# Allowed trench widths for lamellae parallel to the walls

**Student:** I have a trench with one polar and one nonpolar wall, and I want the lamellae of a diblock copolymer to run parallel to both. Why shouldn't I make the trench a whole number of periods wide?

**Lecturer:** Because after a whole number of periods you are back at the block you started with, and your second wall prefers the other one. The widths at which the lamellae are unstrained are

$$W=nL_0\quad(n=1,2,3,\dots)\qquad\text{same block at both walls,}$$

$$W=\left(n+\tfrac12\right)L_0\quad(n=0,1,2,\dots)\qquad\text{opposite blocks at the walls.}$$

Here $L_0$ is the bulk period, one A domain plus one B domain. $W$ is the effective width, which means the width that the copolymer itself fills.

**Student:** Is that the distance between the etched walls?

**Lecturer:** It is if the walls are bare. If they carry coatings of thickness $d_1$ and $d_2$ that the copolymer doesn't enter, and the gap between the etched walls is $T$, then

$$W=T-d_1-d_2 .$$

## The premises

**Student:** Before I accept half a period, I want to know what you are assuming.

**Lecturer:** Four things.

1. *Geometry.* The walls are flat, vertical and parallel, and so are the lamellae. The floor and the top surface add a free energy that may depend on $W$, but not on the number or thickness of the lamellae.
2. *Chains.* All chains are identical AB diblocks of volume $V$, with volume fraction $f$ of A. The melt is incompressible, A and B are fully separated, and each chain has its junction on an A/B interface. Blocks that come from two facing interfaces meet at a plane and don't interpenetrate.
3. *Energy.* A block that spans a layer costs a stretching energy proportional to the square of the layer's thickness. An A/B interface costs $\gamma$ per unit area.
4. *Walls.* A wall is impenetrable and is touched by the block it prefers. Its free energy per area depends on which block touches it, and on nothing else. Free chain ends are limited by a wall in the same way as by the meeting plane in a domain.

**Student:** And "unstrained" means what?

**Lecturer:** That every chain has the free energy it has in the bulk lamellar phase at its preferred period. So we first need that free energy.

## One interface, one monolayer

**Lecturer:** Take one interface and the chains whose junctions lie on it. Let each chain occupy an area $\Sigma$ of the interface. The A blocks fill a layer of thickness $fV/\Sigma$ on one side, and the B blocks fill a layer of thickness $(1-f)V/\Sigma$ on the other, because the melt is incompressible. Together they form a monolayer of thickness

$$h=\frac{fV}{\Sigma}+\frac{(1-f)V}{\Sigma}=\frac{V}{\Sigma}.$$

**Student:** The two blocks have different stretching constants, though.

**Lecturer:** They may. Call them $k_A$ and $k_B$. The stretching energy of a chain is

$$k_A(fh)^2+k_B\big((1-f)h\big)^2=Sh^2,\qquad S=k_Af^2+k_B(1-f)^2 ,$$

so a single constant $S$ covers both. The interface adds $\gamma\Sigma=\gamma V/h$, and the free energy per chain is

$$F(h)=Sh^2+\frac{\gamma V}{h}.$$

Its derivative $2Sh-\gamma V/h^2$ vanishes at

$$h_0^3=\frac{\gamma V}{2S}.$$

With $\gamma V=2Sh_0^3$ the minimum value is $F_0=Sh_0^2+2Sh_0^2=3Sh_0^2$. For a thickness $h=\lambda h_0$ the ratio to that value is

$$\frac{F(\lambda h_0)}{F_0}=\frac13\left(\lambda^2+\frac2\lambda\right).$$

**Student:** A vanishing derivative could be a local minimum. How do you know there isn't a better thickness elsewhere?

**Lecturer:** Subtract 1 and factor:

$$\frac{F(\lambda h_0)}{F_0}-1=\frac{(\lambda-1)^2(\lambda+2)}{3\lambda}\ \ge 0 .$$

For positive $\lambda$ the right side is zero at $\lambda=1$ and positive everywhere else. So $h_0$ is the one preferred thickness of a monolayer.

**Student:** How does $h_0$ relate to the period?

**Lecturer:** Walk through one bulk period. You cross one interface from A to B and one from B to A, so a period holds two monolayers:

$$L_0=2h_0 .$$

## The layer at the wall

**Student:** Here is my main objection. An A domain in the bulk has a certain thickness. Why should the A layer at a wall be thinner? It is the same polymer.

**Lecturer:** Count the interfaces that feed each layer. An A domain inside the stack lies between two interfaces, and each sends its A blocks into it. Unstrained, each set fills $fh_0$, so the domain is $2fh_0=fL_0$ thick. The A layer at a wall has an interface on one side and the wall on the other. The wall supplies no chains, so the layer is filled from one side and its thickness is

$$fh_0=\frac{fL_0}{2}.$$

That is half a domain. For a B layer at a wall, replace $f$ by $1-f$. In a symmetric diblock, $f=\tfrac12$, full domains are $L_0/2$ thick and both kinds of wall layer are $L_0/4$ thick.

**Student:** Couldn't the wall layer grow to a full domain anyway?

**Lecturer:** Its chains would then have to span twice the preferred thickness on the A side. Incompressibility ties the two sides together through $\Sigma$, so the B side would double as well. That monolayer has $\lambda=2$, and the formula gives it a free energy of $\tfrac53F_0$ per chain. It is strained.

## Parity decides

**Student:** Fine, half domains at the walls. Now get me from one wall to the other.

**Lecturer:** Let there be $m$ interfaces between the walls, and hence $m$ monolayers with thicknesses $h_1,\dots,h_m$. They fill the effective width:

$$h_1+h_2+\dots+h_m=W .$$

Each crossing of an interface changes the block, from A to B or from B to A. After an even number of crossings you are in the block you started from. After an odd number you are in the other one. Therefore

$$m=2n\ \text{ for the same block at both walls},\qquad m=2n+1\ \text{ for opposite blocks}.$$

**Student:** Why does $n$ start at 1 in one case and at 0 in the other?

**Lecturer:** The chains need at least one interface for their junctions, so $m=0$ is excluded. The smallest even number left is 2, and the smallest odd number is 1.

**Student:** You have counted layers, but you haven't shown that the width is fixed. Some monolayers could be thicker and others thinner, with the total adding up to whatever width I etched.

**Lecturer:** They could, but at a cost. A monolayer has $1/\Sigma_i=h_i/V$ chains per unit area. The free energy of the stack per unit wall area is then

$$G=\sum_{i=1}^m\frac{h_i}{V}F(h_i)\ \ge\ \frac{F_0}{V}\sum_{i=1}^m h_i=\frac{F_0W}{V}.$$

The inequality uses $F(h_i)\ge F_0$ for each monolayer. Equality requires $F(h_i)=F_0$ in every one of them, and we showed that this means $h_i=h_0$. Thick layers can't compensate for thin ones, since both raise the free energy per chain. So an unstrained stack has

$$W=mh_0=\frac{mL_0}{2}.$$

Insert the parity of $m$. Even $m=2n$ gives $W=nL_0$, and odd $m=2n+1$ gives $W=(n+\tfrac12)L_0$. Conversely, at each of these widths the stack with $h_i=h_0$ fits and has the required blocks at the walls. This proves the result in both directions.

**Student:** Your $f$ has disappeared. I would have expected unequal blocks to shift the opposite-wall widths, because the two wall layers then differ.

**Lecturer:** Add up the domains and watch it cancel. With A at one wall and B at the other there are $2n$ full domains between the wall layers, $n$ of each kind:

$$\frac{fL_0}{2}+\frac{(1-f)L_0}{2}+n(1-f)L_0+nfL_0=\left(n+\tfrac12\right)L_0 .$$

With A at both walls there are $n$ full B domains and $n-1$ full A domains:

$$2\cdot\frac{fL_0}{2}+n(1-f)L_0+(n-1)fL_0=nL_0 .$$

For a given $L_0$, the composition moves the interfaces within the trench, but it leaves the allowed widths alone. Exchanging the names A and B covers the case of B at both walls.

## Could a wall accept the wrong block?

**Student:** You fixed the wall contacts by decree. Suppose the copolymer accepts the wrong block at one wall to avoid strain.

**Lecturer:** Let $\delta>0$ be the extra free energy per area when a wall touches the wrong block, taken for the wall where this costs less. At an allowed width, the stack with the right contacts already reaches the lower bound $F_0W/V$ and pays no wall penalty. Any stack with a wrong contact pays at least $F_0W/V+\delta$. So at the allowed widths the right contacts win for every positive $\delta$, however small.

**Student:** And between the allowed widths?

**Lecturer:** There the strain competes with $\delta$, and we need the energy of a strained stack.

## Between the allowed widths

**Lecturer:** Write out the free energy per wall area using $F(h_i)=Sh_i^2+\gamma V/h_i$:

$$G=m\gamma+\frac SV\sum_{i=1}^m h_i^3 .$$

For fixed $m$ and $W$ we want the smallest sum of cubes. Let $a=W/m$ be the mean thickness. For every positive $h$,

$$h^3-(3a^2h-2a^3)=(h-a)^2(h+2a)\ge0 .$$

Sum this over the monolayers:

$$\sum_i h_i^3\ \ge\ 3a^2W-2ma^3=ma^3=\frac{W^3}{m^2},$$

with equality when all $h_i=a$. The strain is shared equally.

**Student:** So the layers at the walls don't absorb the misfit?

**Lecturer:** Not under these premises, because a wall monolayer has the same $F(h)$ as any other. Now use $S/V=\gamma/(2h_0^3)$ and the scaled width $w=W/h_0$. The lowest free energy with $m$ interfaces is

$$\frac{G_m}{\gamma}=m+\frac{w^3}{2m^2}.$$

The lower bound $F_0W/V$ becomes $\tfrac32\gamma w$ in the same units, and $G_m$ reaches it at $w=m$.

**Student:** At what width does the trench take in another lamella?

**Lecturer:** With the wall contacts fixed, $m$ must keep its parity, so it changes by 2, which is one period. Compare neighbours:

$$\frac{G_{m+2}-G_m}{\gamma}=2-\frac{2(m+1)\,w^3}{m^2(m+2)^2}.$$

This changes sign at

$$w_m^{*}=\left[\frac{m^2(m+2)^2}{m+1}\right]^{1/3}.$$

Below $w_m^*$ the stack with $m$ interfaces is lower, and above it the stack with $m+2$ is.

**Student:** You compared two neighbours. Might some more distant number of interfaces be lower still?

**Lecturer:** No. Treat $m$ as continuous for a moment: the second derivative of $m+w^3/(2m^2)$ with respect to $m$ is $3w^3/m^4$, which is positive. The function is convex, so a stack that beats both neighbours of its parity beats all others of that parity. For $m\ge3$, the window of a stack with $m$ interfaces is therefore

$$w_{m-2}^{*}<w<w_m^{*}.$$

Inside this window the number of lamellae is right. At the point $w=m$ within it, the lamellae are also unstrained.

## A trench with one polar and one nonpolar wall

**Student:** Then give me numbers. My copolymer is PS-b-P2VP, polystyrene-block-poly(2-vinylpyridine), with a period of 20 nm.

**Lecturer:** We treat it as a model system. Let P2VP wet the polar wall and PS the nonpolar one, and assume a P2VP volume fraction of 0.5. Assume also that the coating on the polar wall is 1 nm thick and the one on the nonpolar wall 3 nm. The walls take opposite blocks, so $W=(n+\tfrac12)L_0$, and the etched gap is $T=W+d_1+d_2$:

| $n$ | Interfaces | Effective width $W$ (nm) | Etched gap $T$ (nm) |
|---|---|---|---|
| 0 | 1 | 10 | 14 |
| 1 | 3 | 30 | 34 |
| 2 | 5 | 50 | 54 |
| 3 | 7 | 70 | 74 |

**Student:** Take $n=2$. What is in the trench?

**Lecturer:** From the polar wall: a P2VP half domain of 5 nm, then full domains of PS, P2VP, PS and P2VP, each 10 nm thick, and finally a PS half domain of 5 nm at the nonpolar wall. They add up to 50 nm.

**Student:** How far may the width drift before I lose or gain a period?

**Lecturer:** With fixed wall contacts, five interfaces give the lowest free energy for effective widths from $w_3^*h_0$ to $w_5^*h_0$, which is 38.3 nm to 58.9 nm. In terms of the etched gap this is 42.3 nm to 62.9 nm. The margin above the unstrained width is 8.88 nm and the margin below it is 11.7 nm, so an oversized trench is the tighter limit.

**Student:** And if I had insisted on my whole number of periods, say three?

**Lecturer:** Then $W=3L_0$ is 60 nm, which lies above the window for five interfaces. The trench takes seven, and the period is compressed to $2W/7$, or 17.1 nm. The strain costs 0.204$\,\gamma$ per unit wall area above the lower bound, compared with 0.320$\,\gamma$ for five stretched monolayers.

The excess free energy per unit wall area above the lower bound, $G_m-F_0W/V$ in units of $\gamma$, is plotted against the effective width for five and seven interfaces, with the right wall contacts and $L_0$ fixed at 20 nm. Each curve touches zero at its own unstrained width, and the two cross at 58.9 nm. The width $3L_0$ lies just beyond the crossing, where seven interfaces are already the better choice but still strained.

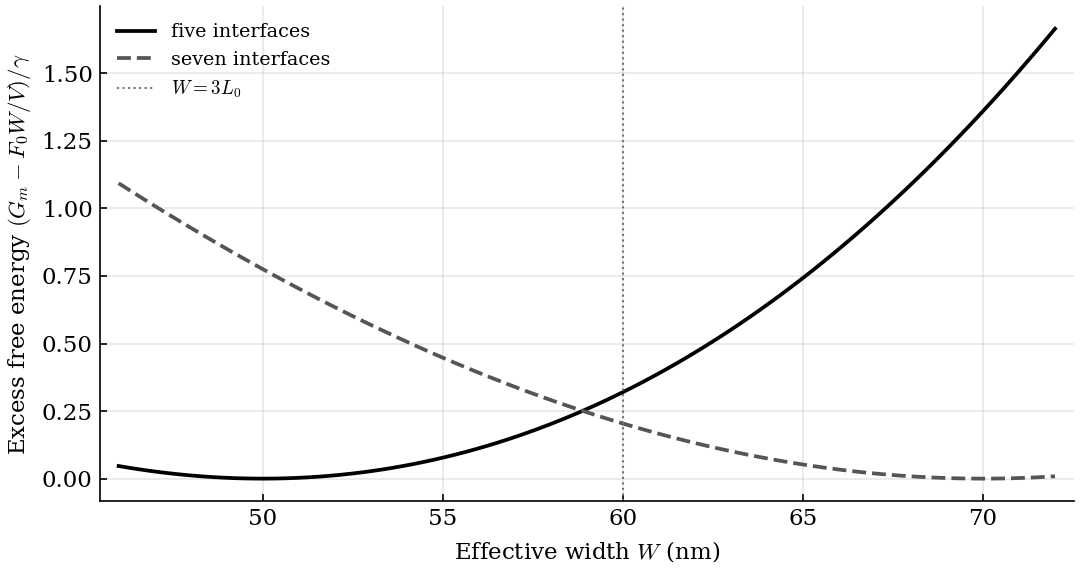

**Student:** Six interfaces would fit that width without any strain.

**Lecturer:** They would, with the wrong block at one wall and a cost of $\delta$. So seven interfaces with the right contacts win if $\delta$ exceeds 0.204$\,\gamma$, and six with one wrong contact win if it is smaller. At the effective width of 50 nm that choice doesn't arise: five interfaces satisfy both walls and leave every monolayer at its preferred thickness of 10 nm.